# Polaron decoupling in the Holstein–Tavis–Cummings model

An excited molecule pulls its own vibration to a new equilibrium. When $N$ molecules share one excitation with a cavity photon, each feels a fraction of that pull. The six problems below find the fraction and its effect on the reorganisation energy. Cover each solution until you have written down a prediction.

**Model and conventions.** $N$ identical molecules couple with equal strength $g>0$ to one lossless cavity mode. The total number of excitations (photon plus electronic) is conserved and equals one. The basis states are $|c\rangle$, with one photon and all molecules in the ground state, and $|e_n\rangle$, with molecule $n$ excited and no photon. Write $P_n=|e_n\rangle\langle e_n|$. Each molecule has one vibration of angular frequency $\omega_v$, the same in both electronic states, with

$$q_n=\frac{b_n+b_n^\dagger}{\sqrt2},\qquad p_n=\frac{b_n-b_n^\dagger}{i\sqrt2}.$$

The vertical excitation energy $E_v$ is taken at $q_n=0$, the ground-state equilibrium. The cavity is resonant with it, $\hbar\omega_c=E_v$. With energies counted from $E_v$ and the constant zero-point energy dropped,

$$H=\hbar g\sum_n\big(|c\rangle\langle e_n|+|e_n\rangle\langle c|\big)+\hbar\omega_v\sum_n b_n^\dagger b_n-\hbar\omega_v d\sum_n P_n q_n .$$

## Problem 1. One molecule without a cavity

Set $g=0$ and excite molecule $n$. Find its new equilibrium, its reorganisation energy $\lambda$, and the probability that a vertical transition from the vibrational ground state creates no vibrational quantum.

**Predict first:** does $\lambda$ grow as $d$ or as $d^2$?

**Solution.** The potential energy of the excited molecule is

$$\hbar\omega_v\left(\tfrac12q_n^2-d\,q_n\right)=\tfrac12\hbar\omega_v(q_n-d)^2-\tfrac12\hbar\omega_v d^2 .$$

The equilibrium moves to $q_n=d$. The energy released between $q_n=0$ and the minimum is

$$\lambda=\tfrac12\hbar\omega_v d^2=S\hbar\omega_v,\qquad S=\frac{d^2}{2},$$

where $S$ is the Huang–Rhys factor. It grows as $d^2$.

The two vibrational ground states are Gaussians a distance $d$ apart:

$$\frac1{\sqrt\pi}\int_{-\infty}^{\infty}e^{-q^2/2}\,e^{-(q-d)^2/2}\,dq=e^{-d^2/4}.$$

The zero-phonon probability is the square, $e^{-d^2/2}=e^{-S}$.

## Problem 2. How much excitation sits on one molecule?

Drop the vibrations and keep the cavity coupling. Find the lowest state and the probability $\langle P_n\rangle$ that molecule $n$ is excited.

**Predict first:** the photon takes a share too. Will $\langle P_n\rangle$ be $1/N$ or less?

**Solution.** The photon couples to the bright state

$$|B\rangle=\frac1{\sqrt N}\sum_n|e_n\rangle,\qquad \hbar g\sum_n|e_n\rangle=\hbar g\sqrt N\,|B\rangle .$$

The $N-1$ combinations of the $|e_n\rangle$ orthogonal to $|B\rangle$ are dark states: they have no coupling to the photon and stay at energy zero. In the pair $|c\rangle,|B\rangle$ the coupling is off-diagonal and the diagonal energies are equal, so

$$|P_\pm\rangle=\frac{|c\rangle\pm|B\rangle}{\sqrt2},\qquad E_\pm=\pm\frac{\hbar\Omega_R}{2},\qquad \Omega_R=2g\sqrt N .$$

The lower polariton $|P_-\rangle$ has amplitude $-1/\sqrt{2N}$ on each $|e_n\rangle$. Hence

$$\langle P_-|P_n|P_-\rangle=\frac1{2N}.$$

One factor of 2 comes from the photon's half share, and the factor $N$ from the delocalisation.

## Problem 3. The pull on each molecule

Let $\Omega_R\to\infty$ at fixed $N$, $S$ and $\omega_v$, so that the electronic state stays in $|P_-\rangle$. Problem 5 checks this premise. Find the equilibrium of each molecule.

**Predict first:** the vibronic term is linear in $P_n$. What replaces $d$?

**Solution.** Projecting $H$ on $|P_-\rangle$ replaces each $P_n$ by $1/(2N)$:

$$H_-=-\frac{\hbar\Omega_R}{2}+\hbar\omega_v\sum_n b_n^\dagger b_n-\hbar\omega_v\frac{d}{2N}\sum_n q_n .$$

This is Problem 1 for every molecule at once, with $d$ replaced by $d/(2N)$:

$$\boxed{q_n^{\rm eq}=\frac{d}{2N}}$$

**Pause and predict:** the reorganisation energy of one molecule is quadratic in its displacement. After adding up $N$ molecules, which power of $N$ survives?

## Problem 4. The symmetric mode carries the whole displacement

Define $Q=N^{-1/2}\sum_n q_n$. Find its displacement, its Huang–Rhys factor $S_P$ and the reorganisation energy $\lambda_P$ of the polariton. Show that the other $N-1$ modes are not displaced.

**Solution.** Rotate the coordinates orthogonally so that $Q$ is one of the new modes. All frequencies are equal, so the oscillator part keeps its form. The linear term becomes

$$-\hbar\omega_v\frac{d}{2N}\sum_nq_n=-\hbar\omega_v\frac{d}{2\sqrt N}\,Q .$$

No other mode appears in it, so the others keep their equilibrium at zero. For $Q$, Problem 1 gives

$$\boxed{Q^{\rm eq}=\frac{d}{2\sqrt N},\qquad S_P=\frac{(Q^{\rm eq})^2}{2}=\frac{S}{4N},\qquad \lambda_P=\frac{S\hbar\omega_v}{4N}}$$

The molecule-by-molecule count agrees:

$$N\cdot\frac{\hbar\omega_v}{2}\left(\frac{d}{2N}\right)^2=\frac{\hbar\omega_v d^2}{8N}=\frac{S\hbar\omega_v}{4N}.$$

One power of $N$ survives. In the projected model the zero-phonon probability rises from $e^{-S}$ to $e^{-S/(4N)}$.

## Problem 5. What does a finite splitting change?

(a) Treat the $q_n$ as fixed numbers, all equal to $q$, and find the first correction to the displacement.

(b) Treat the vibrations as quantum oscillators. To second order in the vibronic coupling, find the shift of the lowest level and the weight that leaves $|P_-\rangle$.

**Predict first:** the dark states have no photon part. Can the vibrations still reach them from $|P_-\rangle$?

**Solution (a).** A uniform $q$ lowers $|B\rangle$ by $\hbar\omega_v d\,q$ and leaves $|c\rangle$ in place. The lower eigenvalue of this pair, plus the elastic energy, is

$$U(q)=\frac N2\hbar\omega_vq^2-\frac{\hbar\omega_vd\,q}{2}-\frac{\hbar}{2}\sqrt{\Omega_R^2+\omega_v^2d^2q^2}.$$

Expanding the root to order $q^2$ gives, apart from a constant,

$$U(q)\simeq\frac{\hbar\omega_v}{2}\left(N-\frac{S\omega_v}{\Omega_R}\right)q^2-\frac{\hbar\omega_v d}{2}\,q .$$

To first order in $\varepsilon=S\omega_v/(N\Omega_R)$, the minimum lies at $q=(1+\varepsilon)\,d/(2N)$, and its depth below $U(0)$ is $(1+\varepsilon)\lambda_P$. Both corrections vanish as $\Omega_R\to\infty$.

**Solution (b).** Start from $|P_-\rangle$ with no vibrational quanta. The vibronic term creates one quantum on the molecule that is excited:

$$-\hbar\omega_v\sqrt S\sum_nP_n(b_n+b_n^\dagger)\,|P_-\rangle|0\rangle=\hbar\omega_v\sqrt{\frac{S}{2N}}\sum_n|e_n\rangle|1_n\rangle .$$

The quantum marks one molecule, so the electronic part is no longer the bright state and the dark states are reached. The squared norm is $\tfrac12S(\hbar\omega_v)^2$. It divides as follows.

| Final electronic state | Share of $S(\hbar\omega_v)^2$ | Energy above the start |
|---|---|---|
| $P_-$ | $1/(4N)$ | $\hbar\omega_v$ |
| $P_+$ | $1/(4N)$ | $\hbar(\Omega_R+\omega_v)$ |
| dark | $(N-1)/(2N)$ | $\hbar(\Omega_R/2+\omega_v)$ |

Dividing each share by its energy gives the level shift

$$\Delta E=-\frac{S\hbar\omega_v}{4N}-\frac{S\hbar\omega_v^2}{4N(\Omega_R+\omega_v)}-\frac{N-1}{N}\,\frac{S\hbar\omega_v^2}{\Omega_R+2\omega_v}.$$

The first term is $-\lambda_P$. Dividing the last two shares by their squared energies gives the weight outside $|P_-\rangle$:

$$w=S\omega_v^2\left[\frac{1}{4N(\Omega_R+\omega_v)^2}+\frac{2(N-1)}{N(\Omega_R+2\omega_v)^2}\right].$$

At fixed $N$ both the extra shifts and $w$ vanish as $\Omega_R\to\infty$, which supports the projection in Problem 3 to this order.

**Pause and predict:** at fixed $\Omega_R$, how do the reorganisation energy and the size of the dark-state shift each change with $N$? Their ratio is

$$\frac{|\Delta E_{\rm dark}|}{\lambda_P}=\frac{4(N-1)\,\omega_v}{\Omega_R+2\omega_v}.$$

It grows with $N$: the reorganisation energy falls as $1/N$, while the dark-state shift, proportional to $(N-1)/N$, grows in size towards $S\hbar\omega_v^2/(\Omega_R+2\omega_v)$. Thus $\lambda_P$ measures relaxation along $Q$. It represents the whole level shift when $\Omega_R\gg4N\omega_v$ as well.

## Problem 6. A model of anthracene in a cavity

Represent anthracene by a model molecule with one vibration of assumed wavenumber 1400 cm$^{-1}$ and an assumed Huang–Rhys factor $S=$ 1. Put $N=$ 10 such molecules in a resonant cavity with an assumed splitting $\hbar\Omega_R=$ 1 eV. The results belong to this model.

(a) Compare the polariton with one excited molecule outside the cavity.

(b) Find the corrections of Problem 5.

(c) Find the smallest $N$ for which the projected model gives a zero-phonon probability above 0.99.

**Predict first:** by what factor does the reorganisation energy fall?

**Solution (a).** The factor is $4N=$ 40. The vibrational quantum is 174 meV, and $d=\sqrt{2S}=$ 1.41. The formulas of Problems 1, 3 and 4 give:

| Quantity | Excited molecule, no cavity | Lower polariton, $\Omega_R\to\infty$ |
|---|---|---|
| Displacement of a molecule | 1.41 | 0.0707 |
| Huang–Rhys factor | 1 | 0.0250 |
| Reorganisation energy (cm$^{-1}$) | 1400 | 35 |
| Reorganisation energy (meV) | 174 | 4.34 |
| Zero-phonon probability | 0.368 | 0.975 |

The symmetric mode is displaced by $d/(2\sqrt N)=$ 0.224.

**Solution (b).** The splitting is 5.76 times the vibrational quantum. The correction to the displacement and to the depth of the surface is $\varepsilon=$ 0.0174. To second order, the weight outside $|P_-\rangle$ is $w=$ 0.0304, and the dark states lower the level by 20.1 meV. This shift is 4.64 times $\lambda_P$. At this splitting the relaxation along $Q$ is close to its limiting value, while the total level shift is set mainly by virtual transitions to the dark states.

The number of molecules $N$ is varied in the plot of $\lambda_P$ and $|\Delta E_{\rm dark}|$, with $\hbar\Omega_R=$ 1 eV, $S=$ 1 and the vibrational wavenumber 1400 cm$^{-1}$ held fixed; only whole values of $N$ have a meaning, and the lines guide the eye. The reorganisation energy falls as $1/N$ while the dark-state shift rises and levels off, so that from $N=$ 3 on the dark-state shift is the larger of the two.

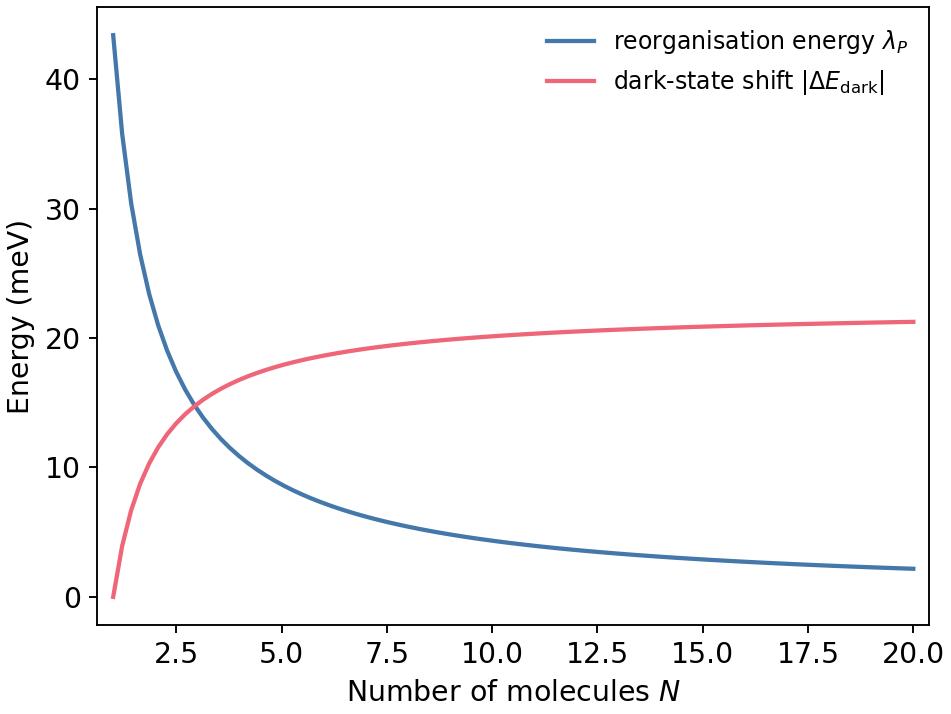

**Solution (c).** The condition $e^{-S/(4N)}>f$, with $f=$ 0.99, gives

$$N>\frac{S}{4\ln(1/f)} .$$

The smallest whole number is $N=$ 25. For the lower polariton in the limit $\Omega_R\to\infty$ at fixed $N$, the result is therefore

$$q_n^{\rm eq}=\frac{d}{2N},\qquad Q^{\rm eq}=\frac{d}{2\sqrt N},\qquad S_P=\frac{S}{4N},\qquad \lambda_P=\frac{S\hbar\omega_v}{4N}.$$